Hopping and repulsion of a two-site chain from its G₀W₀ vertex

1. The readings

I have three readings of a vertex function for the shortest particle-hole symmetric chain: two sites A and B, two electrons, a hopping t > 0 and an on-site repulsion U > 0. They are made up for this exercise, as a G₀W₀ calculation on this model would yield them, and rounded to steps of q = 0.001. The total static potential is raised by Δ on A and lowered by Δ on B, and the quantity read is

γ(ω) = 1 + ½ ∂(Σ_AA − Σ_BB)/∂Δ at Δ = 0.   (1)

Here Σ is the self-energy, ħ = 1, and the frequency ω is counted from the midpoint of the two Hartree levels. The readings are

γ₀ = 1.898 at ω = 0,
γ₁ = 1.554 at ω₁ = 4 eV,
γ₂ = 1.762 at ω₂ = 3 eV.

I want t and U, with their errors, from the first two, and I keep the third as a check.

2. Differentiating the self-energy

I start with a chain of any length at zero temperature, with a closed-shell ground state. A label 1 stands for a site and a time τ₁, and an integral over it includes the sum over sites. The hopping matrix is h. The interaction v is instantaneous, equals U on a site and zero between sites, and couples total densities, so the Hartree and exchange terms both contain an equal-spin part. My variable of differentiation is the total potential V, external plus Hartree. The time-ordered functions are defined by

G₀⁻¹ = i∂/∂τ − h − V,
P₀(1,2) = −2i G₀(1,2) G₀(2,1),
W₀⁻¹ = v⁻¹ − P₀,
Σ(1,2) = i G₀(1,2) W₀(1⁺,2).   (2)

The factor 2 counts spin, and 1⁺ has an infinitesimally later time than 1. With G⁻¹ = G₀⁻¹ − Σ, the vertex is

Γ(1,2;3) = −δG⁻¹(1,2)/δV(3) = δ(1,2)δ(1,3) + δΣ(1,2)/δV(3).

Varying the two inverses in (2) gives

δG₀(1,2)/δV(3) = G₀(1,3) G₀(3,2),   δW₀ = W₀ δP₀ W₀.

The potential can enter either line of the bubble P₀, so δP₀(4,5)/δV(3) = T₊ + T₋, with

T₊(4,5;3) = −2i G₀(4,3) G₀(3,5) G₀(5,4),
T₋(4,5;3) = −2i G₀(4,5) G₀(5,3) G₀(3,4).   (3)

These are fermion triangles through the same three points, traversed in opposite directions. The product rule applied to Σ now gives

Γ(1,2;3) = δ(1,2)δ(1,3) + i W₀(1⁺,2) G₀(1,3) G₀(3,2)
  + i G₀(1,2) ∫d4 d5 W₀(1,4) (T₊(4,5;3) + T₋(4,5;3)) W₀(5,2).   (4)

If I took Σ as a functional of the dressed G, the chain rule with δG/δV = GΓG would give Γ = 1 + (δΣ/δG)GΓG, whose iteration is a ladder series. In (2), V acts through G₀, and δG₀/δV contains no Γ. The right side of (4) is therefore explicit, and I have no ladder to sum.

3. Why the triangles cancel

I now take an open, half-filled chain with an even number of sites, real hopping between neighbours, no site energies and no level at zero energy. Let sⱼ = (−1)ʲ on site j. Every hop joins sites of opposite s, so an orbital φ(j) of energy ε has a partner sⱼφ(j) of energy −ε. Occupied and empty orbitals then have equal weight on every site, and each site holds one electron. The Hartree potential is uniform, and I choose it as the zero of energy, so V = 0.

For sites j, k and time difference τ, with θ the step function,

G₀(j,k;τ) = −iθ(τ) ∑(empty) φ(j)φ(k) exp(−iετ) + iθ(−τ) ∑(occupied) φ(j)φ(k) exp(−iετ).

Replacing each orbital by its partner exchanges the two sums. With s₁ and s₂ the signs at the sites of points 1 and 2, this gives

G₀(1,2) = −s₁s₂ G₀(2,1).

I apply this to the three lines of T₋. Each s occurs twice and drops out, the direction of the loop is reversed, and three minus signs remain. Hence T₋ = −T₊, and at V = 0

Γ(1,2;3) = δ(1,2)δ(1,3) + i W₀(1⁺,2) G₀(1,3) G₀(3,2).   (5)

4. The terms for two sites

For ε > 0 I write [α, β; ε] for the function

−iα θ(τ) exp(−iετ) + iβ θ(−τ) exp(iετ).

Its transform with ∫dτ exp(iωτ), taken with a convergence factor and away from the poles, is α/(ω − ε) + β/(ω + ε), and I use the same bracket for both. Reversing τ turns [α, β; ε] into [−β, −α; ε]. Multiplying two such functions in time gives

i [α, β; ε] · [α′, β′; ε′] = [αα′, −ββ′; ε + ε′].   (6)

With Pauli matrices in the site basis, h = −tσx and V = Δσz. The projectors on the symmetric and antisymmetric combinations are Πₛ = (1 + σx)/2 and Πₐ = (1 − σx)/2. At Δ = 0 the symmetric orbital is occupied, so G₀ = [Πₐ, Πₛ; t]. The products in P₀ and Σ are taken element by element in the site indices, and (2) and (6) give

P₀ = Πₐ [1, −1; 2t] = Πₐ 4t/(ω² − 4t²),

W₀ = UΠₛ + UΠₐ (ω² − 4t²)/(ω² − Ω²) = U + (2U²t/Ω) Πₐ [1, −1; Ω],

where Ω² = 4t² + 4Ut. Since σz exchanges the symmetric and antisymmetric combinations,

∂G₀/∂Δ = G₀σzG₀ = σz/(ω² − t²) = (σz/2t) [1, −1; t].

This matrix is diagonal, so the term iW₀G₀G₀ needs the diagonal element of W₀, which is U + (U²t/Ω)[1, −1; Ω] on both sites. The instantaneous part takes ∂G₀/∂Δ at τ = 0⁻ and contributes σz U/(2t). By (6) the pole part contributes

½ σz (U²/Ω) [1, −1; M] = σz U²M/(Ω(ω² − M²)),   M = t + Ω.

For the triangles I multiply ∂G₀/∂Δ by the time-reversed diagonal element of G₀, which is [−½, −½; t]:

T₊ = (σz/2t) [1, 1; 2t] = σz ω/(t(ω² − 4t²)).

The other triangle is the time reverse of this one. Since T₊ is odd in ω, T₋ = −T₊, as section 3 requires. Attaching the two screened lines gives W₀T₊W₀ = σz (U²/2t)[1, 1; Ω]. A last use of (6), with the diagonal element [½, ½; t] of G₀, shows that T₊ and T₋ contribute to ∂Σ/∂Δ

±σz U²M/(2t(ω² − M²)).   (7)

Each is Ω/(2t) times the surviving pole term in magnitude, and this factor exceeds 1 for U > 0. Their sum is zero, so the quantity (1) is

γ(ω) = 1 + U/(2t) − U²M/(Ω(M² − ω²)).   (8)

I check (8) by building Σ at finite Δ first and differentiating afterwards. The levels are then ±E, with E = √(t² + Δ²). The bubble is P₀ = (t/E)² Πₐ [1, −1; 2E], the pole of W₀ lies at Ω_Δ = √(4E² + 4Ut²/E), and half the difference of the diagonal elements of G₀ is (Δ/2E)[1, −1; E]. Rule (6) gives

½(Σ_AA − Σ_BB) = (Δ/E) (U/2 + U²t²(E + Ω_Δ)/(EΩ_Δ(ω² − (E + Ω_Δ)²))).

The factor multiplying Δ/E is even in Δ, and the slope at Δ = 0 reproduces (8).

5. Inverting the readings

I introduce u = U/t and r = Ω/t = 2√(1 + u), so that r > 2, u = r²/4 − 1 and M = t(1 + r). Equation (8) becomes

γ(ω) = 1 + u/2 − C/(1 − ω²/M²),   C = u²/(r(r + 1)).   (9)

At ω = 0 the energy scale drops out:

γ₀ − 1 = f(r) = (r + 2)(r³ − 8)/(16r(r + 1)).   (10)

The derivative

f′(r) = (2r⁵ + 5r⁴ + 4r³ + 8r² + 32r + 16)/(16r²(r + 1)²)

is positive, f(2) = 0, and f grows without bound. Any γ₀ > 1 therefore fixes one r. Solving (10) for my reading gives r = 3.7421, u = 2.5009 and C = 0.3525.

The scale comes from the drop D₁ = γ₀ − γ₁ = 0.344. By (9), D₁ = Cω₁²/(M² − ω₁²), so a positive drop places ω₁ below the pole, and

M = ω₁ √(1 + C/D₁),   t = M/(1 + r),   U = ut.   (11)

I find M = 5.691 eV, and from it

t = 1.2002 eV,   U = 3.0016 eV.

At these values the static vertex consists of the bare 1, the exchange part 1.250 and the pole part −0.352. The two triangles (7) add −0.659 and +0.659.

6. How the rounding carries through

I model the errors δγ₀, δγ₁ and δγ₂ of the readings as independent and uniform between −q/2 and q/2. Each then has the standard deviation η = q/√12 = 0.00029. I propagate them to first order.

From (10), δr = δγ₀/f′, with f′ = 0.577. The drop changes by δD₁ = δγ₀ − δγ₁. The definition of C gives

δ ln C = λ δr,   λ = 4r/(r² − 4) − 1/r − 1/(r + 1).

Logarithmic differentiation of (11) gives

δ ln M = κ (λ δr − δD₁/D₁),   κ = C/(2(C + D₁)),
δ ln t = δ ln M − δr/(r + 1),
δ ln U = δ ln t + 2r δr/(r² − 4).

The reading γ₀ enters through both r and D₁, so I collect its terms before squaring:

δt/t = a₀ δγ₀ + a₁ δγ₁,   δU/U = b₀ δγ₀ + a₁ δγ₁,   (12)

a₁ = κ/D₁ = 0.736,
a₀ = (κλ − 1/(r + 1))/f′ − a₁ = −0.654,
b₀ = a₀ + 2r/((r² − 4)f′) = 0.643.

An error in γ₁ rescales t and U together and leaves their ratio unchanged. Since a₀ < 0 < b₀, an error in γ₀ moves them in opposite directions. The relative standard deviations are η√(a₀² + a₁²) and η√(b₀² + a₁²), which gives

t = (1.2002 ± 0.0003) eV,
U = (3.0016 ± 0.0008) eV.

Their correlation coefficient is

(a₀b₀ + a₁²)/√((a₀² + a₁²)(b₀² + a₁²)) = 0.13.

The largest errors that (12) allows are t(q/2)(|a₀| + |a₁|) = 0.83 meV for t and U(q/2)(|b₀| + |a₁|) = 2.1 meV for U.

With x = ω₁²/M², the coefficient of δγ₁ can be written a₁ = (1 − x)²/(2Cx). It grows as 1/ω₁² when ω₁ approaches zero and decreases steadily as ω₁ rises toward the pole. For this reason I used the higher of the two nonzero frequencies to fix the scale.

7. Checks on the result

For the unused frequency, (9) predicts the drop D₂ = Cω₂²/(M² − ω₂²) and the value γ₀ − D₂ = 1.76240. Its error follows from

δ ln D₂ = λ δr − 2(1 + D₂/C) δ ln M.

With k = (C + D₂)/(C + D₁), the prediction changes by c₀ δγ₀ + c₁ δγ₁, where

c₁ = kD₂/D₁ = 0.276,   c₀ = 1 − c₁ − (1 − k)λD₂/f′ = 0.652.

The residual, reading minus prediction, also carries δγ₂. Its standard deviation is η√(1 + c₀² + c₁²) = 0.00035, and rounding allows a magnitude up to (q/2)(1 + |c₀| + |c₁|) = 0.00096. The residual I find is -0.00040, inside that bound.

Next I ask whether a vertex with one triangle left out could have produced the readings. By (7), keeping T₊ alone replaces C in (9) by C(1 + r/2), and keeping T₋ alone replaces it by C(1 − r/2).

With T₋ alone the pole strength has the opposite sign, because r > 2. Then γ exceeds γ₀ between zero and the pole, and rises with ω above the pole. No position of the pole allows the observed order γ₀ > γ₂ > γ₁ at 0 < ω₂ < ω₁.

With T₊ alone,

γ₀ − 1 = u/2 − u²(r + 2)/(2r(r + 1)) < (u/2)(1 − u/r).

The right side is at most r/8, and for it to be positive I need u < r, that is r < 2 + 2√2. Thus γ₀ − 1 would stay below (1 + √2)/4 = 0.604, whereas the reading gives 0.898. Within the two-site model, no positive t and U fit the readings with either triangle alone.

The vertex γ(ω) is plotted below the pole at M = 5.691 eV, with both triangles and with each alone, all at the inferred t = 1.2002 eV and U = 3.0016 eV. The full result (9) passes through γ₀ and γ₁ by construction, and it also meets the unused reading at ω₂ = 3 eV. With T₋ alone the curve rises where the readings fall, and with T₊ alone it starts at only 1.239 and falls more steeply.

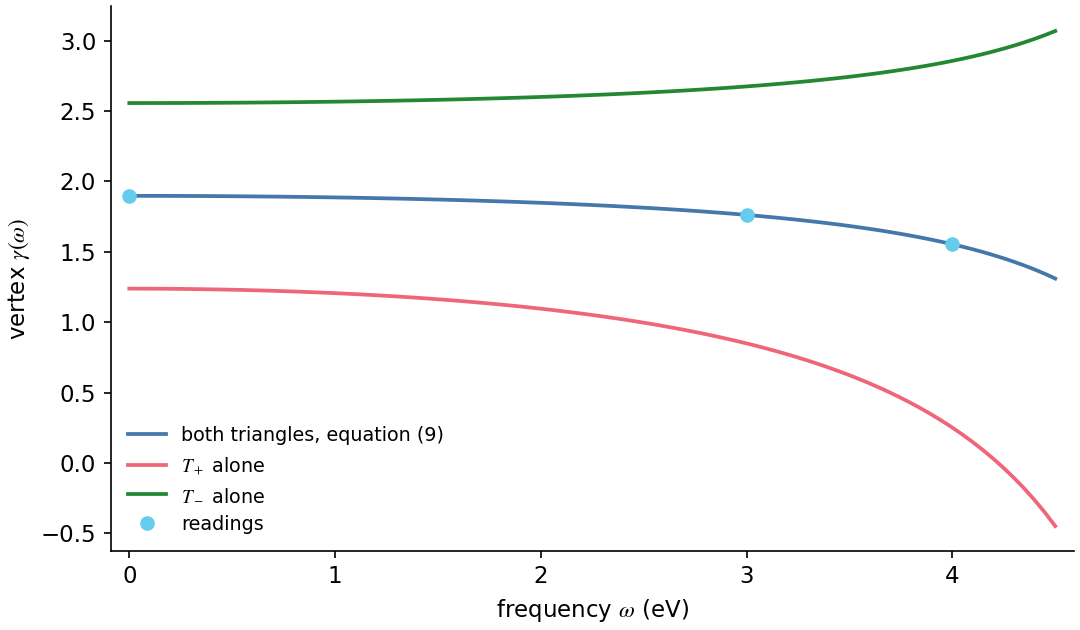

Finally, I made the readings by rounding (8) at the assumed model values t = 1.2 eV and U = 3 eV. The inferred values differ from these by 0.20 meV and 1.6 meV, both within the largest errors allowed by (12).